# Phonon friction on an adsorbate and energy-diffusion-limited escape

A vibrating adsorbate pushes on the surface atom to which it is bound, and that atom passes energy on to the lattice vibrations of the solid. This page derives the resulting friction coefficient $\eta$. It then shows that at finite temperature the same coupling makes the adsorbate's energy perform a random walk, and obtains the rate at which this walk carries the adsorbate out of its well.

## 1. Model and premises

The adsorbate has mass $m$, coordinate $z$ and momentum $p$ along one fixed direction, which may be normal or parallel to the surface. It is bound to one surface atom of mass $M$, whose displacement along the same direction is $u$. The binding potential $V(z-u)$ has its minimum at $V(0)=0$, with curvature $V''(0)=m\omega_0^2$. Thus $\omega_0$ is the angular frequency of small vibrations with the surface atom held fixed. The energy needed to leave the well is $E_b$. We write $\beta=1/k_BT$ and $b=\beta E_b$. Dots denote time derivatives, and primes denote derivatives with respect to a function's argument.

The solid without the adsorbate has mass-weighted normal coordinates $Q_j$, momenta $P_j$ and frequencies $\omega_j$. The Hamiltonian is

$$H=\frac{p^2}{2m}+V(z-u)+\frac12\sum_j\left(P_j^2+\omega_j^2Q_j^2\right),\qquad u=\frac{1}{\sqrt M}\sum_j c_jQ_j. \tag{1}$$

Here $c_j$ is the component of the $j$th normalized eigenvector on the chosen atom and direction. These components form one row of an orthogonal matrix, so $\sum_j c_j^2=1$. The mode density seen by the surface atom is therefore normalized to one:

$$\rho(\omega)=\sum_j c_j^2\,\delta(\omega-\omega_j),\qquad \int_0^\infty\rho(\omega)\,d\omega=1. \tag{2}$$

The derivation uses five premises.

1. **Classical motion in a harmonic solid.** The motion follows classical mechanics under (1), with no other channel of energy exchange. The modes are in equilibrium at temperature $T$. They are dense enough for $\rho$ to be treated as a function, smooth near the frequencies at which it is evaluated.
2. **Weak coupling.** The displacement $u$ is small compared with the length over which $V$ varies, and it perturbs the adsorbate's orbit slightly. Energy exchange is kept to second order in $-uV'(z)$, the first correction in the expansion of $V(z-u)$. This coupling is linear in the $Q_j$, and we call the approximation *one-phonon order*.
3. **Small energy steps.** The adsorbate's energy changes by much less than $k_BT$ over an interval long enough to average over the phase of its orbit. Changes in successive intervals are independent.
4. **Absorbing threshold.** An adsorbate whose energy reaches $E_b$ leaves the well and is not counted again.
5. **High barrier.** The reduced barrier satisfies $b\gg1$.

The friction coefficient needs premises 1 and 2. The escape rate needs all five.

## 2. Response of the surface atom

The bond exerts the force $F=V'(z-u)$ on the surface atom and the opposite force on the adsorbate. Hamilton's equations give

$$m\ddot z=-F,\qquad \ddot Q_j+\omega_j^2Q_j=\frac{c_j}{\sqrt M}F. \tag{3}$$

Take a force with time dependence $e^{-i\omega t}$. We give $\omega$ an infinitesimal positive imaginary part, so that the force is switched on slowly from the distant past and the response is causal. Each mode then has the driven amplitude $Q_j=c_jF/[\sqrt M(\omega_j^2-\omega^2)]$. Summing the modes with (1) and (2) gives $u=\chi(\omega)F$, where

$$\chi(\omega)=\frac1M\int_0^\infty\frac{\rho(\nu)\,d\nu}{\nu^2-(\omega+i0)^2}. \tag{4}$$

For $\omega>0$, the Sokhotski–Plemelj formula gives the imaginary part of $1/[\nu^2-(\omega+i0)^2]$ as $\pi\delta(\nu^2-\omega^2)$. On positive $\nu$ this equals $\pi\delta(\nu-\omega)/2\omega$, so

$$\operatorname{Im}\chi(\omega)=\frac{\pi\rho(\omega)}{2M\omega}. \tag{5}$$

The static response fixes the thermal motion of the surface atom. Equipartition gives $\langle Q_j^2\rangle=k_BT/\omega_j^2$ for each independent mode, and hence $\langle u^2\rangle=k_BT\,\chi(0)$.

## 3. The friction coefficient

We define $\eta$ as the decay rate of the vibrational *energy*. It is the coefficient in $\ddot z+\eta\dot z+\omega_0^2z=0$, for which the amplitude decays at the rate $\eta/2$. A free vibration with complex frequency $\omega$ therefore has $\eta=-2\operatorname{Im}\omega$.

For small vibrations the bond force is $F=m\omega_0^2(z-u)$. The equations are then linear, so the thermal motion of the solid adds to the driven motion without changing its decay. Inserting $u=\chi F$ and solving for the force gives

$$F=\frac{m\omega_0^2\,z}{1+m\omega_0^2\chi(\omega)}.$$

The adsorbate's equation in (3) reads $m\omega^2z=F$. A nonzero solution requires

$$\omega^2=\frac{\omega_0^2}{1+m\omega_0^2\chi(\omega)}. \tag{6}$$

The product $m\omega_0^2\chi$ is the ratio of the driven displacement of the surface atom to the stretch of the bond. Premise 2 thus requires $|m\omega_0^2\chi(\omega_0)|\ll1$. To first order in this quantity we may evaluate $\chi$ at $\omega_0$ and expand the square root:

$$\omega=\omega_0\left[1-\tfrac12m\omega_0^2\chi(\omega_0)\right].$$

The real part of $\chi$ shifts the frequency. The imaginary part gives $\eta=m\omega_0^3\operatorname{Im}\chi(\omega_0)$, and with (5),

$$\boxed{\eta=\frac\pi2\,\frac mM\,\omega_0^2\,\rho(\omega_0)} \tag{7}$$

### The Debye solid

The Debye model takes $\rho(\omega)=3\omega^2/\omega_D^3$ below a cutoff $\omega_D$ and zero above it, which satisfies (2). To evaluate (4), write $\nu^2/(\nu^2-\omega^2)=1+\omega^2/(\nu^2-\omega^2)$ and integrate the second term by partial fractions. With $s=\omega/\omega_D$ and the unit step function $\Theta$,

$$\chi(\omega)=\frac{3}{M\omega_D^2}\left[1+\frac s2\ln\left|\frac{1-s}{1+s}\right|+\frac{i\pi s}{2}\,\Theta(1-s)\right]. \tag{8}$$

Equation (7) becomes

$$\eta=\begin{cases}\dfrac{3\pi}{2}\,\dfrac mM\,\dfrac{\omega_0^4}{\omega_D^3}, & \omega_0<\omega_D,\\[2ex] 0, & \omega_0>\omega_D.\end{cases} \tag{9}$$

Above the cutoff no lattice mode has the frequency of the force. The response is real there, and the vibration is undamped at one-phonon order. The logarithm in (8) diverges at $s=1$, so premise 2 excludes the immediate neighbourhood of $\omega_D$.

For $\omega_0\ll\omega_D$ the bracket in (8) tends to one, and the weak-coupling condition becomes

$$\epsilon\equiv3\,\frac mM\left(\frac{\omega_0}{\omega_D}\right)^2\ll1.$$

An adsorbate heavier than the surface atom therefore meets this condition if its vibration is slow enough.

## 4. Energy exchange on an orbit of any amplitude

An escaping adsorbate passes through all energies $E=p^2/2m+V(z)$ between zero and $E_b$. We therefore need the energy exchange on orbits that need not be harmonic, together with its fluctuations.

### Loss and variance

Introduce the complex amplitude $a_j=P_j-i\omega_jQ_j$, so that mode $j$ has energy $|a_j|^2/2$. By (3) it obeys $\dot a_j=-i\omega_ja_j+c_jF/\sqrt M$. Integration over an interval of length $t$ gives

$$a_j(t)\,e^{i\omega_jt}=a_j(0)+\frac{c_j}{\sqrt M}\tilde F(\omega_j),\qquad \tilde F(\omega)=\int_0^tF(t_1)\,e^{i\omega t_1}dt_1.$$

Take half the squared modulus, subtract the initial energy and sum over the modes. The solid gains the energy

$$G=\sum_j\frac{c_j}{\sqrt M}\operatorname{Re}\left[a_j(0)^*\tilde F(\omega_j)\right]+W, \tag{10}$$

$$W=\frac1{2M}\int_0^\infty\rho(\omega)\,|\tilde F(\omega)|^2\,d\omega. \tag{11}$$

The total energy is conserved, and the coupling energy stays small and does not accumulate. The adsorbate's energy therefore changes by $-G$. To leading order, $F=-m\ddot z$ is evaluated on the orbit that the adsorbate would follow on a rigid surface.

If the solid starts at rest, the sum in (10) vanishes and $W$ is the energy lost by the adsorbate. At temperature $T$ the sum is a random quantity of first order in the coupling, so it supplies the variance of $G$ at second order. The real and imaginary parts of the $a_j(0)$ are independent Gaussian variables, each with zero mean and variance $k_BT$. Hence

$$\operatorname{Var}G=\frac{k_BT}{M}\sum_jc_j^2\,|\tilde F(\omega_j)|^2=2k_BT\,W. \tag{12}$$

The mean of $G$ at finite temperature contains a second-order term besides $W$, because the thermal motion perturbs the orbit and correlates $F$ with $a_j(0)$. Section 5 obtains this term from the condition of equilibrium.

### Loss per period

Let the orbit of energy $E$ have period $\tau(E)$ and angular frequency $\Omega=2\pi/\tau$. Expand its velocity as $v=\dot z=\sum_nv_ne^{-in\Omega t}$, with $n$ running over all integers. The $n$th Fourier coefficient of $F=-m\dot v$ then has modulus $m|n|\Omega|v_n|$.

Each harmonic contributes to $|\tilde F|^2$ the square of this modulus times $4\sin^2(xt/2)/x^2$, where $x=\omega-n\Omega$. This factor is a peak of area $2\pi t$ and width of order $1/t$. Over many periods it acts as $2\pi t\,\delta(x)$, while the cross terms between different harmonics do not grow with $t$. Equation (11) becomes

$$W=\frac{\pi t}{M}\sum_{n\ge1}\rho(n\Omega)\,(mn\Omega)^2\,|v_n|^2.$$

The loss per period, $\Delta=W\tau/t$, is therefore

$$\Delta(E)=2m\tau\sum_{n\ge1}\hat\eta(n\Omega)\,|v_n|^2,\qquad \hat\eta(\omega)=\frac\pi2\,\frac mM\,\omega^2\rho(\omega). \tag{13}$$

Each harmonic of the motion is damped by the friction (7) taken at its own frequency.

A harmonic orbit has $\Omega=\omega_0$ and a single term in the sum, with $|v_1|^2=E/2m$. Then

$$\Delta(E)=\eta\,\tau E=\frac{2\pi\eta E}{\omega_0}. \tag{14}$$

The energy is lost at the rate $\Delta/\tau=\eta E$, which recovers (7) by a second route.

## 5. Diffusion in energy

Let $f(E,t)$ be the probability density of the adsorbate's energy. By premise 3 the energy performs a random walk with small independent steps, so $f$ obeys a Fokker–Planck equation:

$$\frac{\partial f}{\partial t}=-\frac{\partial J}{\partial E},\qquad J=Af-\frac{\partial(Df)}{\partial E}. \tag{15}$$

Here $J$ is the probability current toward higher energy, $A$ is the mean energy change per unit time, and $D$ is half the variance per unit time. Equation (12) gives $D=k_BT\,\Delta/\tau$.

To find $A$, consider a closed well in equilibrium with the solid. The phase-space area between the orbits $E$ and $E+dE$ is $\tau\,dE$, so the Boltzmann distribution is $f_{\rm eq}\propto\tau e^{-\beta E}$. A stationary current is independent of $E$, and no current passes through $E=0$, so $f_{\rm eq}$ carries none. Setting $J=0$ in (15) gives

$$A\,\tau e^{-\beta E}=\frac{d}{dE}\left(k_BT\,\Delta\,e^{-\beta E}\right),\qquad A=\frac{k_BT\,\Delta'-\Delta}{\tau}. \tag{16}$$

The term $-\Delta/\tau$ is the loss to a solid at rest, and the term proportional to $T$ is the thermal correction left open in Section 4. For the harmonic orbit, (14) gives $A=\eta(k_BT-E)$. The mean energy then relaxes at the rate $\eta$ to its equipartition value.

When $A$ and $D$ are inserted in (15), the terms containing $\Delta'$ cancel. The current becomes

$$J=-\Delta\left(1+k_BT\frac{\partial}{\partial E}\right)\frac f\tau=-k_BT\,\Delta\,e^{-\beta E}\,\frac{\partial}{\partial E}\left(\frac{e^{\beta E}f}{\tau}\right). \tag{17}$$

## 6. The escape rate

### A general well

Premise 4 imposes $f/\tau=0$ at $E_b$. To obtain a steady state, return each escaped adsorbate to the bottom of the well. The current $J$ is then the same at all energies between zero and $E_b$. If $N$ is the population of the well, $N/J$ is the mean time taken to climb from the bottom to the threshold. We define the escape rate as its inverse, $k=J/N$.

Integrating (17) from $E$ to $E_b$ at constant $J$ gives

$$f(E)=\beta J\,\tau(E)\,e^{-\beta E}\int_E^{E_b}\frac{e^{\beta E_1}}{\Delta(E_1)}\,dE_1.$$

Now integrate $f$ over the well to obtain $N$, and exchange the order of the two integrations:

$$\frac1k=\beta\int_0^{E_b}dE_1\,\frac{e^{\beta E_1}}{\Delta(E_1)}\int_0^{E_1}dE\,\tau(E)\,e^{-\beta E}. \tag{18}$$

Suppose that $\eta>0$ and that $\Delta$ is positive and continuous for $0<E\le E_b$. The outer integrand is finite at the bottom of the well, where both $\Delta$ and the inner integral vanish linearly. For $b\gg1$ the factor $e^{\beta E_1}$ concentrates the outer integral within a few $k_BT$ of $E_b$, where $\Delta$ may be replaced by $\Delta(E_b)$.

For such $E_1$, the factor $e^{-\beta E}$ concentrates the inner integral within a few $k_BT$ of the bottom, where $\tau=2\pi/\omega_0$. To leading order the inner integral is $2\pi k_BT/\omega_0$, and the remaining outer integral is $k_BT\,e^b/\Delta(E_b)$. Thus

$$k=\lambda\,\frac{\omega_0}{2\pi}\,e^{-b},\qquad \lambda\equiv\frac{\Delta(E_b)}{k_BT}. \tag{19}$$

By (12), the root-mean-square energy step in one period at the threshold is $\sqrt{2\lambda}\,k_BT$. Premise 3 therefore requires $\lambda\ll1$.

The other factors in (19) make up the transition-state rate on a rigid surface. The equilibrium one-way flux through one exit is $\int_0^\infty(p/m)\,e^{-\beta(p^2/2m+E_b)}dp=k_BT\,e^{-b}$. Dividing it by the phase-space integral of the well, $2\pi k_BT/\omega_0$, gives $(\omega_0/2\pi)e^{-b}$ per exit. The escape rate is smaller than this by the factor $\lambda$. The supply of energy from the solid limits the escape, which is the meaning of *energy-diffusion-limited*.

If a Debye solid has $\omega_0>\omega_D$, then (13) gives $\Delta=0$ on all orbits with $\Omega>\omega_D$, including those near the bottom. The integral (18) diverges. At one-phonon order the solid does not lift such an adsorbate from the bottom to the threshold.

### A parabolic well

Let the well be harmonic up to the energy $E_b$, so that (14) holds on every bound orbit. The inner integral in (18) is $\tau k_BT(1-e^{-\beta E_1})$. With $y=\beta E_1$,

$$\frac1k=\frac1\eta\int_0^b\frac{e^y-1}{y}\,dy=\frac{\operatorname{Ei}(b)-\ln b-\gamma}{\eta}, \tag{20}$$

where $\operatorname{Ei}$ is the exponential integral and $\gamma$ is Euler's constant. Repeated integration by parts at the upper limit gives the large-$b$ form of the integral, $(e^b/b)[1+1/b+O(b^{-2})]$. The leading term is

$$\boxed{k\simeq\eta\,\frac{E_b}{k_BT}\,e^{-E_b/k_BT}} \tag{21}$$

in agreement with (19) and (14). For this well $\lambda=2\pi\eta b/\omega_0$, so premises 3 and 5 read

$$\eta\,\frac{E_b}{k_BT}\ll\frac{\omega_0}{2\pi},\qquad \frac{E_b}{k_BT}\gg1. \tag{22}$$

For a Debye solid with $\omega_0<\omega_D$, equation (9) gives $\lambda=3\pi^2(m/M)(\omega_0/\omega_D)^3\,b$. At fixed masses and reduced barrier, the first condition in (22) is a condition on the cube of the frequency ratio.

## 7. Dependence on the shape of the well

For any well covered by (19), the rate can be written as (21) times a shape factor:

$$k=C\,\eta\,b\,e^{-b},\qquad C=\frac{\omega_0\,\Delta(E_b)}{2\pi\eta E_b}. \tag{23}$$

The factor $C$ is the loss on the threshold orbit divided by the loss in a parabola of the same depth and bottom frequency.

To evaluate it, take a Debye solid in the limit $\omega_0\ll\omega_D$ and use $\hat\eta(\omega)=\eta(\omega/\omega_0)^4$ for all harmonics. By Parseval's theorem, (13) becomes $\Delta=(m\eta/\omega_0^4)\oint\ddot v^2\,dt$, where the integral covers one period. Differentiating $m\dot v=-V'(z)$ gives $m\ddot v=-V''(z)\,v$. Since $mv^2dt=p\,dz$,

$$\Delta(E)=\eta\oint\left[\frac{V''(z)}{m\omega_0^2}\right]^2p\,dz. \tag{24}$$

The loss is that of a local friction proportional to the squared curvature of the potential.

For motion along the surface, take a sinusoidal potential of period $\ell$:

$$V(z)=E_b\sin^2\frac{\pi z}{\ell},\qquad \omega_0=\frac\pi\ell\sqrt{\frac{2E_b}{m}}. \tag{25}$$

The frequency follows from $V''(0)=2\pi^2E_b/\ell^2$. Escape here means leaving the well $|z|<\ell/2$ through either of its two exits.

Put $\theta=\pi z/\ell$. The bracket in (24) is $\cos2\theta$. On the threshold orbit $|p|=\sqrt{2mE_b}\cos\theta$, so that $|p\,dz|=(2E_b/\omega_0)\cos\theta\,|d\theta|$. One period consists of two passes across the well. With $\xi=\sin\theta$,

$$\Delta(E_b)=\frac{4\eta E_b}{\omega_0}\int_{-1}^1(1-2\xi^2)^2\,d\xi=\frac{56}{15}\,\frac{\eta E_b}{\omega_0},\qquad C=\frac{28}{15\pi}. \tag{26}$$

The Debye cutoff can be retained by applying (11) to the threshold orbit. On one pass $\dot\theta=\omega_0\cos\theta$, which gives $v=v_0\operatorname{sech}\omega_0t$ with $v_0=\sqrt{2E_b/m}$. The Fourier transform of this velocity is $(\pi v_0/\omega_0)\operatorname{sech}(\pi y/2)$, where now $y=\omega/\omega_0$. Hence $|\tilde F|=\pi mv_0\,y\operatorname{sech}(\pi y/2)$.

As $E\to E_b$ the time between passes grows without bound. Their interference term in (11) then vanishes by the Riemann–Lebesgue lemma, and $\Delta(E_b)$ is twice the $W$ of one pass. Inserting the Debye density and using (9) and (23),

$$C=2\int_0^{\omega_D/\omega_0}y^4\operatorname{sech}^2\frac{\pi y}{2}\,dy. \tag{27}$$

This tends to the value in (26) as $\omega_D/\omega_0\to\infty$.

## 8. Numerical illustration: Cs on Cu(111)

Consider a one-dimensional classical model of a Cs atom leaving its adsorption site along the Cu(111) surface at $T$ = 40 K. The masses are $m$ = 132.905 amu and $M$ = 63.546 amu. The Debye temperature of bulk Cu is $\Theta_D$ = 343 K (compiled value, listed by Wikipedia). We assume that the surface atom has the Debye mode density with $\omega_D=k_B\Theta_D/\hbar$.

The potential is (25), with an assumed barrier $E_b$ = 25 meV and an assumed period $\ell$ = 0.25 nm. The results below rest on these assumptions and belong to the model.

| Quantity | Source | Value |
|---|---|---|
| Debye frequency $\omega_D$ | $k_B\Theta_D/\hbar$ | 4.49 × 10¹³ s$^{-1}$ |
| Vibration frequency $\omega_0$ | (25) | 2.39 × 10¹² s$^{-1}$ |
| Vibrational quantum $\hbar\omega_0$ | (25) | 1.58 meV |
| Frequency ratio | $\omega_0/\omega_D$ | 0.0533 |
| Friction $\eta$ | (9) | 3.58 × 10⁹ s$^{-1}$ |
| Energy relaxation time | $1/\eta$ | 280 ps |
| Reduced barrier $b$ | $E_b/k_BT$ | 7.25 |
| Shape factor $C$ | (26) | 0.594 |
| Reduced loss $\lambda$ | (19), (26) | 0.0404 |

The coupling parameter is $\epsilon$ = 0.0178, although the mass ratio is $m/M$ = 2.09. The thermal displacement of the surface atom, measured against the scale of the potential, is $2\pi\sqrt{\langle u^2\rangle}/\ell$ = 0.0701. These two numbers and $\lambda$, the small parameters of premises 2 and 3, are each below one tenth. The vibrational quantum is smaller than the thermal energy, with $\hbar\omega_0/k_BT$ = 0.457. Equation (27), which retains the cutoff, reproduces the tabulated $C$ to all figures shown.

The parabolic formula (21) gives 1.84 × 10⁷ s$^{-1}$. For that well, the finite-barrier expression (20) gives 1.53 × 10⁷ s$^{-1}$, which is 0.83 times the leading term. For the sinusoidal well, the high-barrier formula (23) gives

$k$ = 1.09 × 10⁷ s$^{-1}$,

or a mean residence time of 91.6 ns at one site. The transition-state rate through the two exits is 5.40 × 10⁸ s$^{-1}$. Slow energy exchange with the phonons reduces the escape rate to the fraction $\lambda/2$ = 0.0202 of this value.

The prefactor $k\,e^{b}$ is plotted against the reduced barrier $b$, which is varied through the temperature at fixed $E_b$ = 25 meV, $\omega_0$ = 2.39 × 10¹² s$^{-1}$ and $\eta$ = 3.58 × 10⁹ s$^{-1}$. The transition-state prefactor is constant, while the three energy-diffusion prefactors grow with $b$ and stay more than an order of magnitude below it over the range shown. The finite-barrier result (20) approaches its leading term (21) from below, and the sinusoidal result (23) is smaller than (21) by the constant factor $C$ = 0.594.

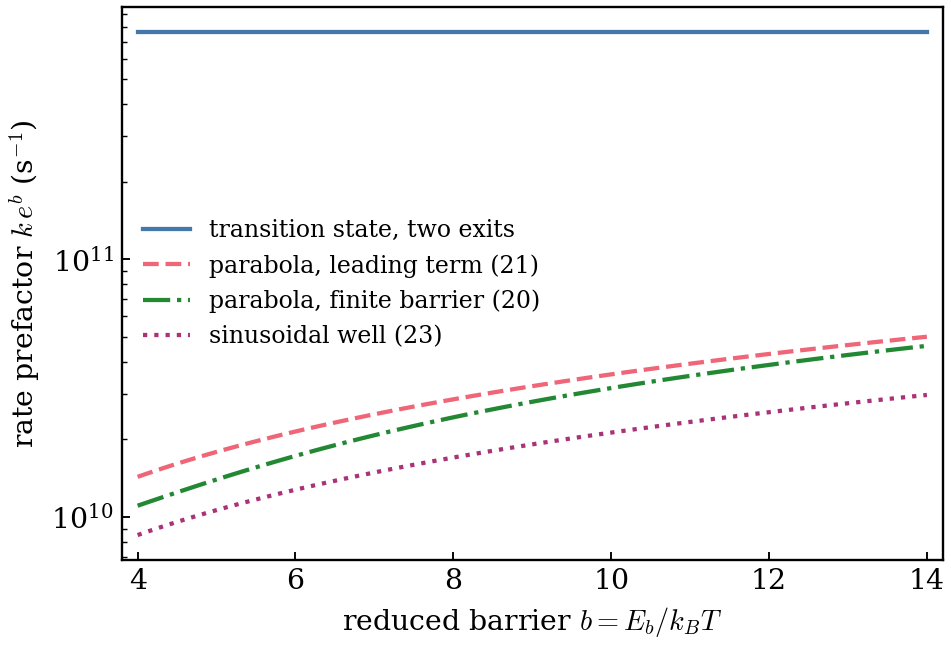

The result depends on the softness of the vibration. Give the same atom a parabolic bond normal to the surface, with an assumed $\hbar\omega_0$ = 7 meV. The same formulas then give $\epsilon$ = 0.35 and $\lambda/b$ = 0.82, so $\lambda$ exceeds one for every $b$ above 1.2. The two conditions in (22) cannot hold together for that bond. In this model, the energy-diffusion-limited rate describes the escape of Cs from a shallow lateral well, and its premises exclude desorption from the stiff normal bond.